# Arcsine law for dopant rejected into a surface-rich phase

## Statement

A dopant glass delivers a constant flux $F$ to the surface of silicon, in which the dopant has a constant diffusivity $D$ and a solubility $C_s$. The silicon takes up the whole supply until its surface reaches the solubility, at the time

$$t_\ast=\frac{\pi D C_s^2}{4F^2}. \tag{1}$$

For $t\ge t_\ast$ the supply divides into a flux $J$ that dissolves in the silicon and a flux $R$ that is rejected into a dopant-rich surface phase:

$$J=\frac{2F}{\pi}\arcsin\sqrt{\frac{t_\ast}{t}},\qquad R=F\left(1-\frac{2}{\pi}\arcsin\sqrt{\frac{t_\ast}{t}}\right). \tag{2}$$

The amounts of dopant per unit area in the surface phase, $M$, and in solution, $Q$, are

$$M=\frac{2F}{\pi}\left[t\arccos\sqrt{\frac{t_\ast}{t}}-\sqrt{t_\ast(t-t_\ast)}\right],\qquad Q=Ft-M. \tag{3}$$

The setting treated here is SiP precipitation under heavy POCl₃ supply. The dopant is phosphorus, the source is the glass grown from POCl₃, and the surface phase is SiP. The supply is called heavy when $t_\ast$ is shorter than the process time.

### Premises

1. The silicon fills $x>0$ and contains no phosphorus at $t=0$. Its interface with the glass stays at $x=0$, and all quantities are uniform along the interface.
2. The dissolved concentration $C(x,t)$ obeys $\partial_tC=D\,\partial_x^2C$ and vanishes as $x\to\infty$. Both $D$ and $C_s$ are constant.
3. From $t=0$ onward the glass releases $F$ phosphorus atoms per unit area and time at the interface, whatever the state of the interface.
4. The SiP is a sheet at $x=0$ that holds $M\ge0$ phosphorus atoms per unit area, with $M=0$ at $t=0$. It forms without a nucleation barrier and offers no resistance to transport. While $M=0$, the surface concentration satisfies $C(0,t)\le C_s$; while $M>0$, it equals $C_s$.
5. Phosphorus is conserved at the interface. With $J=-D\,\partial_xC(0,t)$ counted positive into the silicon, $dM/dt=R=F-J$.

Integrating the diffusion equation over depth gives $dQ/dt=J$ for $Q=\int_0^\infty C\,dx$. Together with premise 5 this yields the balance

$$Q+M=Ft. \tag{4}$$

### Notation

For the period after saturation define

$$u=t-t_\ast,\qquad v=\sqrt{\frac{u}{t_\ast}},\qquad Q_\ast=Ft_\ast .$$

Then $t=t_\ast(1+v^2)$ and $dt=2t_\ast v\,dv$. A right triangle with legs $1$ and $v$ shows that

$$\arcsin\sqrt{\frac{t_\ast}{t}}=\arctan\frac1v,\qquad \arccos\sqrt{\frac{t_\ast}{t}}=\arctan v, \tag{5}$$

with all angles in radians between $0$ and $\pi/2$. The complementary error function is $\operatorname{erfc}z=1-\operatorname{erf}z=(2/\sqrt\pi)\int_z^\infty e^{-y^2}dy$.

## The stage before saturation

While the surface is below the solubility, premise 4 allows no SiP, so $J=F$. The local flux $j=-D\,\partial_xC$ obeys the same diffusion equation as $C$. It starts from zero and is held at $F$ on the boundary, so

$$j(x,t)=F\operatorname{erfc}\frac{x}{2\sqrt{Dt}}.$$

Integrating $j/D$ from $x$ to infinity gives the concentration,

$$C(x,t)=2F\sqrt{\frac{t}{\pi D}}\;e^{-x^2/4Dt}-\frac{Fx}{D}\operatorname{erfc}\frac{x}{2\sqrt{Dt}}. \tag{6}$$

The surface value $2F\sqrt{t/\pi D}$ reaches $C_s$ at the time (1), which can also be written

$$C_s\sqrt D=2F\sqrt{\frac{t_\ast}{\pi}}. \tag{7}$$

Call the profile at that moment $\varphi(x)=C(x,t_\ast)$. It is positive, it decreases with depth, and it satisfies

$$\varphi(0)=C_s,\qquad \varphi'(x)=-\frac FD\operatorname{erfc}\frac{x}{2\sqrt{Dt_\ast}},\qquad \int_0^\infty\varphi\,dx=Q_\ast. \tag{8}$$

Continuing with $J=F$ beyond $t_\ast$ would raise the surface above the solubility, against premise 4. The boundary condition therefore changes at $t_\ast$ from a fixed flux to a fixed concentration.

## A wrong attempt: restarting the erfc profile

**The argument in this section is wrong, and so is its answer.** Its quantities carry the subscript $\mathrm w$.

**Line W1.** From $t_\ast$ onward SiP is present and holds the surface at the solubility:

$$C(0,t)=C_s\qquad(t>t_\ast). \tag{W1}$$

**Line W2.** A constant surface concentration produces an erfc profile. The constant concentration begins at $t_\ast$, so the clock is restarted there:

$$C_{\mathrm w}(x,t)=C_s\operatorname{erfc}\frac{x}{2\sqrt{Du}}. \tag{W2}$$

**Line W3.** The dissolving flux follows from the surface gradient of this profile, and (7) removes $C_s$ and $D$:

$$J_{\mathrm w}=C_s\sqrt{\frac{D}{\pi u}}=\frac{2F}{\pi v}. \tag{W3}$$

**Line W4.** The rest of the supply goes into SiP. Integrating $F-J_{\mathrm w}$ from $t_\ast$ gives the wrong answer,

$$M_{\mathrm w}=\int_0^vF\left(1-\frac{2}{\pi v'}\right)2t_\ast v'\,dv'=Q_\ast\left(v^2-\frac{4v}{\pi}\right). \tag{W4}$$

## The symptom

**The attempt predicts a negative amount of SiP.** The factor $v(v-4/\pi)$ in (W4) is negative for $0<v<4/\pi$, that is, throughout the interval

$$t_\ast<t<\left(1+\frac{16}{\pi^2}\right)t_\ast. \tag{9}$$

The interval ends at 2.62 times the saturation time. The minimum lies at $v=2/\pi$, where $M_{\mathrm w}=-4Q_\ast/\pi^2$. This deficit is 40.5 % of all the phosphorus supplied before saturation.

The same defect appears in the flux. Just before $t_\ast$ the silicon takes up $F$, and just after $t_\ast$ line W3 has it take up a flux that grows without bound as $v\to0$. The flux $J_{\mathrm w}$ exceeds the supply for all $v<2/\pi$. Under premise 5 such an excess has to be drawn from stored SiP, but the store is empty at $t_\ast$. Line W1 rests on the presence of SiP, and line W4 contradicts it.

The balance (4) gives a second test, which the attempt fails even at times when $M_{\mathrm w}$ is positive. Since $\int_0^\infty\operatorname{erfc}z\,dz=1/\sqrt\pi$, the restarted profile contains

$$Q_{\mathrm w}=2C_s\sqrt{\frac{Du}{\pi}}=\frac{4v}{\pi}Q_\ast, \tag{10}$$

and therefore

$$Q_{\mathrm w}+M_{\mathrm w}=Q_\ast v^2=Ft-Q_\ast. \tag{11}$$

At every $t>t_\ast$ the total falls short of the supply by $Q_\ast$. By (8) this is the amount that was in the silicon at the moment of saturation.

## The faulty line

**The fault is in line W2.** A solution of the diffusion equation is fixed by its initial profile together with its boundary conditions. The function (W2) satisfies the equation and the boundary condition (W1), but as $u\to0$ it tends to zero at every depth $x>0$. It describes undoped silicon whose surface is suddenly raised to $C_s$. Nothing in the premises removes dopant from the silicon at $t_\ast$, so the second stage has to start from

$$C(x,t_\ast)=\varphi(x). \tag{12}$$

Line W2 replaces this profile, whose surface slope is the finite value $-F/D$, by a step from $C_s$ to zero. The step causes the divergent flux, and the discarded area under $\varphi$ causes the shortfall in (11). Lines W3 and W4 are correct operations on the wrong profile.

Adding $Q_\ast$ back afterwards does not repair the argument. If it is credited to the silicon, the balance closes, but the amount of SiP is still negative on the interval (9). If it is credited to the SiP, the amount of SiP jumps from zero to $Q_\ast$ at $t_\ast$ while the silicon empties instantaneously, against (12). The earlier dopant changes the surface gradient, so it has to enter the diffusion problem itself.

## The mended derivation

### The profile

The problem for $t>t_\ast$ is the diffusion equation with the boundary value $C_s$ and the initial profile $\varphi$. By linearity its solution is a sum,

$$C(x,t)=C_s\operatorname{erfc}\frac{x}{2\sqrt{Du}}+h(x,u), \tag{13}$$

where $h$ obeys the diffusion equation, vanishes at $x=0$ and equals $\varphi$ at $u=0$. The first term is (W2), and $h$ is the part that the attempt left out. The method of images gives

$$h(x,u)=\int_0^\infty G(x,\xi,u)\,\varphi(\xi)\,d\xi,$$

$$G(x,\xi,u)=\frac{e^{-(x-\xi)^2/4Du}-e^{-(x+\xi)^2/4Du}}{2\sqrt{\pi Du}}. \tag{14}$$

The kernel $G$ vanishes at $x=0$ and is positive for $x,\xi>0$. Hence $h>0$ inside the silicon, and the restarted profile lies below the true one at every depth $x>0$.

### The dissolving flux

The slope of the kernel at the surface can be written as a derivative with respect to $\xi$:

$$\partial_xG\big|_{x=0}=\frac{\xi\,e^{-\xi^2/4Du}}{2Du\sqrt{\pi Du}}=-\frac{1}{\sqrt{\pi Du}}\,\partial_\xi e^{-\xi^2/4Du}.$$

An integration by parts, with $\varphi(0)=C_s$, then gives the surface flux carried by $h$:

$$-D\,\partial_xh\big|_{x=0}=-C_s\sqrt{\frac{D}{\pi u}}-\sqrt{\frac{D}{\pi u}}\int_0^\infty\varphi'(\xi)\,e^{-\xi^2/4Du}\,d\xi. \tag{15}$$

The first term on the right is $-J_{\mathrm w}$. It cancels the whole flux of the erfc term in (13), divergence included, because the initial profile already has the value $C_s$ at the surface. The remaining term is the dissolving flux. Insert $\varphi'$ from (8) and substitute $\xi=2y\sqrt{Du}$, which turns the argument of the erfc into $vy$:

$$J=\frac{2F}{\sqrt\pi}\,K(v),\qquad K(v)=\int_0^\infty e^{-y^2}\operatorname{erfc}(vy)\,dy. \tag{16}$$

Differentiation under the integral sign gives

$$K'(v)=-\frac{2}{\sqrt\pi}\int_0^\infty y\,e^{-(1+v^2)y^2}\,dy=-\frac{1}{\sqrt\pi\,(1+v^2)}.$$

Since $K(0)=\sqrt\pi/2$, it follows that $K(v)=(\pi/2-\arctan v)/\sqrt\pi$. Thus

$$J=\frac{2F}{\pi}\arctan\frac1v,\qquad R=F-J=\frac{2F}{\pi}\arctan v. \tag{17}$$

By (5) these are the two fluxes stated in (2).

### The stored and dissolved amounts

Integrating $R$ with $dt=2t_\ast v\,dv$ gives the phosphorus held in SiP,

$$M=\frac{2Q_\ast}{\pi}\int_0^v2v'\arctan v'\,dv'=\frac{2Q_\ast}{\pi}\left[(1+v^2)\arctan v-v\right]. \tag{18}$$

The balance (4) then gives the dissolved amount,

$$Q=\frac{2Q_\ast}{\pi}\left[(1+v^2)\arctan\frac1v+v\right]. \tag{19}$$

With (5) and $t_\ast v=\sqrt{t_\ast(t-t_\ast)}$, equation (18) becomes (3).

### Consistency with the premises

The flux (17) tends to $F$ as $v\to0$, so it is continuous at $t_\ast$, and it decreases steadily afterwards. The rejected flux is positive for every $v>0$. Therefore $M>0$ for all $t>t_\ast$, which justifies holding the surface at $C_s$ throughout the second stage. Expanding (18) for small $v$ gives the leading term

$$M\simeq\frac{4Q_\ast}{3\pi}\left(\frac{t-t_\ast}{t_\ast}\right)^{3/2},$$

so the SiP starts to grow with zero initial rate. At $t=2t_\ast$, where $v=1$, the supply divides equally between solution and SiP.

The interior of the silicon does not become supersaturated. The kernel (14) integrates over $\xi$ to $\operatorname{erf}(x/2\sqrt{Du})$, and $\varphi\le C_s$, so $h\le C_s\operatorname{erf}(x/2\sqrt{Du})$. Equation (13) then gives $C\le C_s$ at every depth.

### A second proof from the surface history

The surface concentration $g(t)=C(0,t)$ is continuous and starts from zero. Its rate of change is $g'(\tau)=F/\sqrt{\pi D\tau}$ for $\tau<t_\ast$ and zero afterwards. By Duhamel's theorem for a linear equation with constant coefficients and zero initial data, each increment $g'(\tau)\,d\tau$ launches its own erfc profile at the time $\tau$. That profile contributes the surface flux $g'(\tau)\,d\tau\,\sqrt{D/\pi(t-\tau)}$. For $t>t_\ast$ the sum is

$$J=\frac F\pi\int_0^{t_\ast}\frac{d\tau}{\sqrt{\tau(t-\tau)}}=\frac{2F}{\pi}\arcsin\sqrt{\frac{t_\ast}{t}}, \tag{20}$$

because the substitution $\tau=t\sin^2\theta$ turns $d\tau/\sqrt{\tau(t-\tau)}$ into $2\,d\theta$.

In this form the wrong attempt amounts to placing all the increments, of total height $C_s$, at $\tau=t_\ast$. The flux from an increment decreases with its age, and the attempt makes each increment too young. Hence $J_{\mathrm w}>J$ at every $t>t_\ast$.

## The size of the error

### General form

From (W3) and (17), the excess in the dissolving flux is

$$J_{\mathrm w}-J=\frac{2F}{\pi}\left(\frac1v-\arctan\frac1v\right). \tag{21}$$

It is positive and decreases with time, with the leading term $2F/(3\pi v^3)$ at large $v$. The ratio $J_{\mathrm w}/J$ tends to one, so a comparison of fluxes at late times does not expose the slip.

The error in the amount of SiP is the time integral of (21), and it persists. Subtracting (W4) from (18) gives

$$M-M_{\mathrm w}=Q_\ast-U,\qquad U=\frac{2Q_\ast}{\pi}\left[(1+v^2)\arctan\frac1v-v\right]. \tag{22}$$

Comparison with (10) and (19) shows that $U=Q-Q_{\mathrm w}=\int_0^\infty h\,dx$, the dopant contained in the omitted term. It equals $Q_\ast$ at saturation and falls toward zero, with the leading term $4Q_\ast/(3\pi v)$ at large $v$. Consequently

$$M_{\mathrm w}<M<M_{\mathrm w}+Q_\ast\qquad(t>t_\ast), \tag{23}$$

and the underestimate of the phosphorus in SiP grows toward the whole of the ignored amount $Q_\ast$.

The amount of phosphorus in SiP, in units of $Q_\ast$, is plotted against $t/t_\ast$ for the correct result (18) and for its two bounds in (23); in these units the curves do not depend on $F$, $D$ or $C_s$. The correct amount rises from zero with zero slope, whereas $M_{\mathrm w}$ first falls to a deficit of 0.405 $Q_\ast$ and stays negative until 2.62 times the saturation time. As time goes on, $M$ moves away from $M_{\mathrm w}$ and approaches the upper bound $M_{\mathrm w}+Q_\ast$.

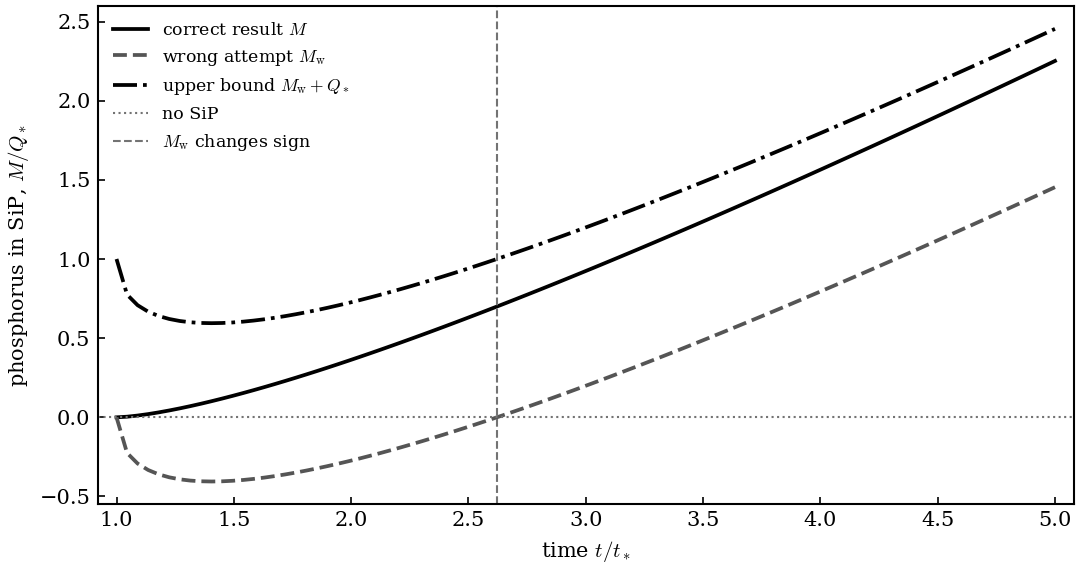

The relative error $(M-M_{\mathrm w})/M$ is the time integral of the decreasing function (21) divided by the time integral of the increasing function $R$, so it decreases steadily. It equals one at the end of the interval (9). Solving for the time at which it has fallen to $1/10$ gives 13.4 times $t_\ast$.

### A model POCl₃ predeposition

Take an assumed diffusivity $D$ = 10⁻¹⁴ cm²/s, an assumed solubility $C_s$ = 4 × 10²⁰ cm⁻³ and an assumed supply $F$ = 10¹² cm⁻² s⁻¹. The process time is $t_p$ = 3600 s. The results below belong to this model system.

Equation (1) gives $t_\ast$ = 1257 s, at which time the silicon holds $Q_\ast$ = 1.26 × 10¹⁵ cm⁻². The table compares (17) and (18) with the wrong results (W3) and (W4), for the process time and for shorter and longer exposures.

| $t$ (s) | $t/t_\ast$ | $J/F$ | $J_{\mathrm w}/F$ (wrong) | $M$ (cm⁻²) | $M_{\mathrm w}$ (cm⁻², wrong) |
|---|---|---|---|---|---|
| 1500 | 1.19 | 0.736 | 1.45 | 4.38 × 10¹³ | −4.61 × 10¹⁴ |
| 2400 | 1.91 | 0.515 | 0.667 | 4.01 × 10¹⁴ | −3.83 × 10¹⁴ |
| 3600 | 2.86 | 0.402 | 0.466 | 1.06 × 10¹⁵ | 1.58 × 10¹⁴ |
| 7200 | 5.73 | 0.274 | 0.293 | 3.48 × 10¹⁵ | 2.46 × 10¹⁵ |
| 14400 | 11.5 | 0.191 | 0.197 | 9.06 × 10¹⁵ | 7.97 × 10¹⁵ |

In the first row the attempt dissolves more phosphorus than the glass supplies. In the second row its flux has dropped below the supply, but its amount of SiP is still negative, and it stays negative until $t$ = 3294 s.

At the process time neither of these signs is visible, since $J_{\mathrm w}<F$ and $M_{\mathrm w}>0$. The flux is too high by 15.9 %, while the amount of SiP is too low by a factor of 6.68. Of the 3.60 × 10¹⁵ cm⁻² supplied, the SiP holds 29.4 %, where the attempt gives 4.40 %. With an assumed phosphorus density $n$ = 2 × 10²² cm⁻³ in the SiP, the equivalent uniform thickness $M/n$ is 0.529 nm, against the wrong value of 0.0792 nm.

The dissolved amount at $t_p$ is $Q$ = 2.54 × 10¹⁵ cm⁻² by (19). The restarted profile contains $Q_{\mathrm w}$ = 2.18 × 10¹⁵ cm⁻², which is too low by 14.0 %. Crediting the ignored $Q_\ast$ to the silicon gives 3.44 × 10¹⁵ cm⁻², which is too high by 35.4 %.

### The largest supply that forms no SiP

A predeposition of duration $t_p$ ends without SiP if $t_\ast\ge t_p$. By (1) this requires

$$F\le F_c=\frac{C_s}{2}\sqrt{\frac{\pi D}{t_p}}, \tag{24}$$

and in the model $F_c$ = 5.91 × 10¹¹ cm⁻² s⁻¹.

If the negative values of (W4) are read as an absence of SiP, the onset moves to the end of the interval (9). Since $t_\ast\propto F^{-2}$, the permitted supply then comes out too large by the factor $\sqrt{1+16/\pi^2}$ = 1.62, at 9.57 × 10¹¹ cm⁻² s⁻¹. A process run at that supply ends at $v=4/\pi$. By (18) the share of the supply stored in SiP is

$$\frac{M}{Ft}=\frac2\pi\left(\arctan v-\frac{v}{1+v^2}\right), \tag{25}$$

which at $v=4/\pi$ is 26.7 %. In the model, a process that the attempt declares free of SiP therefore ends with 9.19 × 10¹⁴ phosphorus atoms per cm² in that phase.